# Blocking-field limit set by hole injection: Al₂O₃ on 4H-SiC

## Problem

An n-type 4H-SiC drift region carries an Al₂O₃ gate film. In the blocking state the drain is positive with respect to the gate, so the field points from the SiC through the oxide to the gate and drives holes from the SiC valence band into the oxide. I want the largest oxide field for which this hole current stays within a permitted value, and the SiC field that belongs to it.

I treat a model film. The conditions are:

| Quantity | Value |
|---|---|
| permitted hole current density $J$ | 10⁻¹⁰ A/cm² |
| oxide thickness $t$ | 50 nm |
| net positive interface charge in part 4, $\sigma/q$ | 10¹² cm⁻² |

The parameters of the model are all assumed:

| Assumed parameter | Value |
|---|---|
| valence-band offset $\Delta E_v$ | 2.0 eV |
| hole mass in the oxide $m$ | 0.5 $m_e$ |
| depth $\mu$ of the hole Fermi level inside the SiC valence band | 0.2 eV |
| relative permittivity of the oxide $\varepsilon_\mathrm{ox}$ | 9 |
| relative permittivity of the SiC $\varepsilon_s$ | 10 |

1. Derive the Fowler-Nordheim constants $A$ and $B$ for this film.
2. Find the oxide-field limit in closed form and in numbers.
3. Find the SiC-field limit without net interface charge.
4. Repeat part 3 with the stated positive interface charge.
5. Find how the limits respond to a tenfold change of $J$ and to a different offset.

**Conventions and premises.** $F$ and $F_s$ are the normal field components in the oxide and in the SiC at the interface, positive towards the gate. $q>0$ is the elementary charge. I count hole energy $\varepsilon$ from the hole Fermi level, increasing towards the oxide barrier, so filled hole states have $\varepsilon<0$. The holes at the interface form a zero-temperature Fermi gas in one parabolic band with spin degeneracy 2, and their mass along the interface is at least $m$. The oxide has a parabolic isotropic hole band and no charge in its volume. I leave out the image force, use the WKB transmission with prefactor one, and conserve both the energy and the wavevector $k$ along the interface.

## Solution

### 1. The injection law

The barrier seen from the Fermi level is the offset less the Fermi depth,

$$\phi=\Delta E_v-\mu ,$$

which is 1.80 eV here. A hole with energy $\varepsilon$ and transverse wavevector $k$ has to keep the transverse energy $w=\hbar^2k^2/2m$ in the oxide. Its barrier at the interface is therefore

$$H=\phi-\varepsilon+w ,$$

and it falls as $H-qFx$ with depth $x$. The WKB exponent is

$$-\ln T=\frac{2}{\hbar}\int_0^{H/qF}\sqrt{2m(H-qFx)}\,dx=\frac{4\sqrt{2m}\,H^{3/2}}{3q\hbar F}.$$

I expand this to first order in $H-\phi=|\varepsilon|+w$:

$$T\simeq e^{-B/F}\,e^{-(|\varepsilon|+w)/d},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3q\hbar},\qquad d=\frac{q\hbar F}{2\sqrt{2m\phi}} .$$

For the current I sum over the filled states. At fixed $k$ the normal velocity obeys $v_x\,dk_x=d\varepsilon/\hbar$, so the density of states in the normal direction drops out:

$$J=\frac{2q}{(2\pi)^3\hbar}\int d^2k\int_{-\infty}^{0}d\varepsilon\;T .$$

Here I have extended both integrals to infinity, as for a deep Fermi gas; I check this below. The transverse integral gives $2\pi md/\hbar^2$ and the energy integral gives $d$. Hence

$$J=\frac{q\,m\,d^2}{2\pi^2\hbar^3}\,e^{-B/F}=A F^2e^{-B/F},\qquad A=\frac{q^3}{16\pi^2\hbar\,\phi}.$$

The mass has cancelled from $A$. It enters through $B$. In these formulas $\phi$ is an energy in joules, which gives $A$ in A/V² and $B$ in V/m.

For the model film:

- $A$ = 8.56 × 10⁻⁷ A/V²
- $B$ = 117 MV/cm

### 2. Oxide-field limit

The logarithmic slope of the injection law is

$$\frac{d\ln J}{dF}=\frac{2}{F}+\frac{B}{F^2}>0 ,$$

so the current rises steadily with the field, and each permitted $J$ belongs to one limiting field. To find it I put $u=B/(2F)$ and take the square root of the law:

$$\sqrt{\frac{J}{A}}=\frac{B}{2u}\,e^{-u}
\quad\Longrightarrow\quad
u\,e^{u}=\frac B2\sqrt{\frac AJ}.$$

The right side is positive, so $u$ is the principal branch of the Lambert function $W$, defined by $W(z)e^{W(z)}=z$. The limit is

$$\boxed{F_\mathrm{max}=\frac{B}{2\,W\!\left(\dfrac B2\sqrt{\dfrac AJ}\right)}}$$

The argument has the unit (V/m)·(A/V²)$^{1/2}$·(m²/A)$^{1/2}$, which is a pure number, as it must be.

Numbers:

- argument of $W$: 5.40 × 10⁹
- value of $W$: 19.44
- oxide-field limit $F_\mathrm{max}$: 3.00 MV/cm
- voltage across the film, $F_\mathrm{max}t$: 15.0 V

Putting $F_\mathrm{max}$ back into $AF^2e^{-B/F}$ returns 1.00 × 10⁻¹⁰ A/cm², the permitted current density.

**Check of the triangular barrier.** A hole at the Fermi level with $k=0$ leaves the barrier at the depth $\phi/(qF_\mathrm{max})$ = 6.00 nm. This is less than the film thickness, so such a hole meets the full triangle used in the integral.

**Check of the expansion and of the deep gas.** I made two simplifications, and both raise the calculated current. First, $H^{3/2}$ is convex and lies above its tangent, so the linear exponent overstates $T$. Second, the real Fermi gas ends at the depth $\mu$. Because the hole mass along the interface is at least $m$, the filled states include all those with $|\varepsilon|+w\le\mu$. With $g=B/F$ and $y=g(|\varepsilon|+w)/\phi$, keeping just these states and the full exponent gives the lower bound

$$\frac{J_\mathrm{WKB}}{AF^2e^{-B/F}}\ \ge\ \frac94\int_0^{g\mu/\phi}y\,\exp\!\left\{-g\left[\left(1+\frac yg\right)^{3/2}-1\right]\right\}dy .$$

The factor $y$ appears because the integrand depends on the sum of the two energies, and a strip of constant sum has a length proportional to it. At $F_\mathrm{max}$ the bound is 0.967. The current without the two simplifications thus lies between this fraction of $J$ and $J$ itself. Since each transmission $T$ grows with $F$, the closed form errs on the safe side within the WKB model: the field at which the current reaches $J$ is no lower than $F_\mathrm{max}$.

### 3. SiC-field limit without net interface charge

Gauss's law across the interface, with the normal pointing to the gate, reads

$$\varepsilon_0\left(\varepsilon_\mathrm{ox}F-\varepsilon_sF_s\right)=\sigma .$$

Here $\sigma$ is the net sheet charge: mobile holes plus fixed and trapped charge. The case without interface charge therefore requires that negative charge at the interface balances the holes that supply the current. With $\sigma=0$,

$$F_{s,\mathrm{max}}=\frac{\varepsilon_\mathrm{ox}}{\varepsilon_s}\,F_\mathrm{max}.$$

For the model this is 2.70 MV/cm. The SiC limit lies below the oxide limit because the assumed oxide permittivity is the smaller one.

### 4. SiC-field limit with positive interface charge

Injection still fixes the oxide field, so $F_\mathrm{max}$ stays and the SiC field has to give way:

$$F_{s,\mathrm{max}}=\frac{\varepsilon_\mathrm{ox}F_\mathrm{max}-\sigma/\varepsilon_0}{\varepsilon_s}.$$

The stated charge takes away $\sigma/(\varepsilon_0\varepsilon_s)$ = 0.181 MV/cm and leaves 2.52 MV/cm. A net negative charge would shift the limit upwards by the same formula. I have kept $A$ and $B$ fixed here, so this part isolates the electrostatic effect of the charge.

### 5. Sensitivity

**Permitted current.** From $W'(z)=W/[z(1+W)]$ I get

$$\frac{d\ln F_\mathrm{max}}{d\ln J}=\frac{1}{2(1+W)} .$$

For the model this slope is 0.0245. A full tenfold increase of $J$, computed from the closed form, raises $F_\mathrm{max}$ by 5.96 %, to 3.18 MV/cm. Since $A$ and $J$ enter through their ratio, a hole supply that lowers $A$ tenfold at unchanged $B$ has the same effect. 

**Valence-band offset.** I now repeat the calculation with two other assumed offsets and leave $m$, $\mu$, $J$ and both permittivities unchanged. The SiC column is for $\sigma=0$.

| $\Delta E_v$ (eV) | $B$ (MV/cm) | $F_\mathrm{max}$ (MV/cm) | $F_{s,\mathrm{max}}$ (MV/cm) |
|---|---|---|---|
| 1.5 | 71.6 | 1.87 | 1.68 |
| 2.0 | 117 | 3.00 | 2.70 |
| 2.5 | 168 | 4.28 | 3.85 |

The trend follows from the injection law. A larger $\phi$ lowers $A$ and raises $B$, and both changes reduce the current at a given field, so the permitted field rises. A heavier hole acts in the same direction through $B\propto\sqrt m$.

The oxide-field limit rises only slowly over decades of permitted current density, whereas each step in the valence-band offset lifts the whole curve clearly. The figure shows $F_\mathrm{max}$ from the closed form against $J$ for the three offsets of the table, with $m$ = 0.5 $m_e$ and $\mu$ = 0.2 eV held fixed. The vertical line marks the stated $J$, where the curves give the tabulated limits.

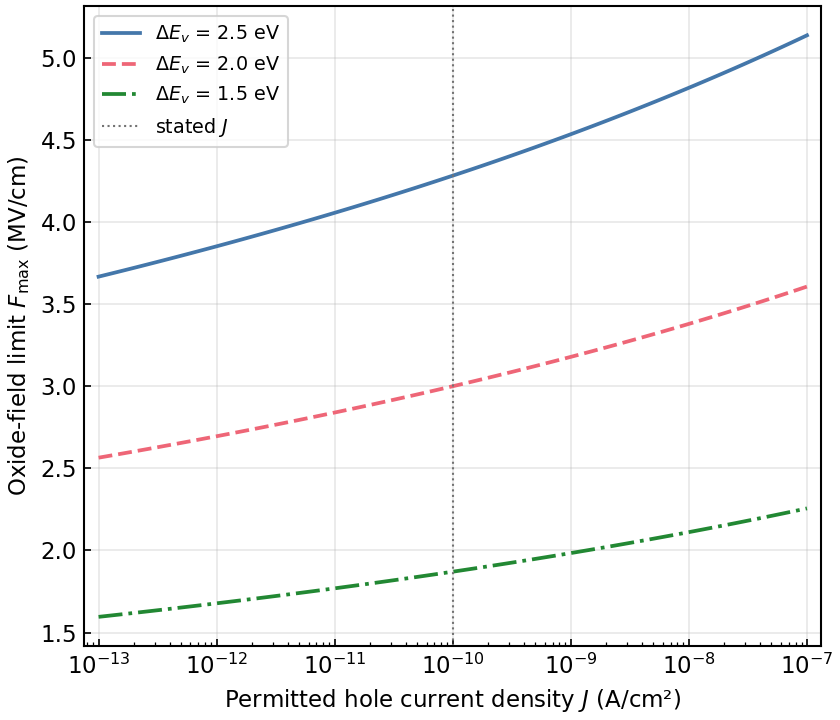

## Answer

For the assumed hole mass and offset, injection limits the oxide field to 3.00 MV/cm at 10⁻¹⁰ A/cm². The corresponding SiC field is 2.70 MV/cm without net interface charge and 2.52 MV/cm with the stated positive charge. These are limits of the model film, under the premises listed at the start.